A voltage source can be modelled as a charged capacitor $C_0$ in parallel with the sample, with $C_0$ as the setting. Here the sample is a lamellar film of a symmetric block copolymer, treated as lossless dielectric layers with sharp interfaces. Its capacitance is $C_\perp$ with the layers lying on the electrodes and $C_\parallel$ with them standing. Film and reservoir are charged together to voltage $V$, isolated, and the layers are then turned. Only electrical energy is counted; wall energies and layer strain are left out. The coloured curves show the film's own stored energy, the grey band that of film and reservoir together.

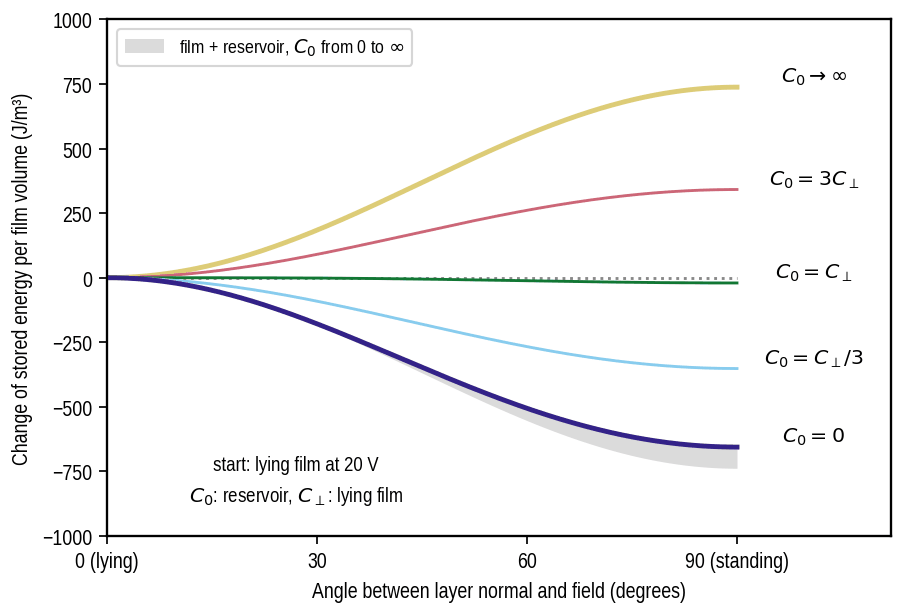

**Exercise**

The block permittivities are not given.

(a) Find $r=C_\parallel/C_\perp$ from the right-hand ends of the two thick curves.

(b) For which $C_0/C_\perp$ does the film store the same energy standing as lying? Test your answer against one of the thin curves.

(c) At this setting, by how much does the total energy change from lying to standing, and which component supplies it?

**Solution**

(a) Let $U=\tfrac12C_\perp V^2$ per film volume. The limit $C_0\to\infty$ holds the voltage, so the film's energy changes by $U(r-1)$. With $C_0=0$ the charge is held, and the change is $U(1/r-1)$. The magnitudes have the ratio $r$, and $U$ drops out. Reading about $740$ and $-655$ J/m³ gives

$$r\approx\frac{740}{655}\approx1.13.$$

(b) The total charge is conserved, so with $k=C_0/C_\perp$ the voltage falls to

$$V'=V\,\frac{k+1}{k+r}.$$

Equal film energies require $C_\parallel V'^2=C_\perp V^2$, or $V'/V=1/\sqrt r$. Hence

$$\sqrt r\,(k+1)=k+r\quad\Rightarrow\quad k=\sqrt r\approx1.06.$$

The reservoir must equal the geometric mean of the film's two capacitances. The green curve, at $k=1$, is the test: it ends just below the dotted zero line, so a slightly larger reservoir is needed, as found.

(c) The total energy is $Q_t^2/[2(C_0+C)]$, where $Q_t$ is the conserved charge and $C$ the film's capacitance. Its change is

$$-\tfrac12V^2(C_\parallel-C_\perp)\,\frac{V'}{V}$$

before division by the film volume. The first factor is the end height of the yellow curve, and $V'/V=1/\sqrt r$, so the change is $-740/1.063\approx-700$ J/m³. This lies inside the grey band at 90°. The film ends with the energy it began with, so the reservoir supplies the whole amount.

The setting therefore does two very different things. Between its limits it reverses the sign of the film's energy change, but it alters the total drive only by the factor $r$, the narrow width of the band. An algorithm that seeks the favoured orientation must minimize the total; minimizing the film's energy alone would make the answer depend on $C_0$.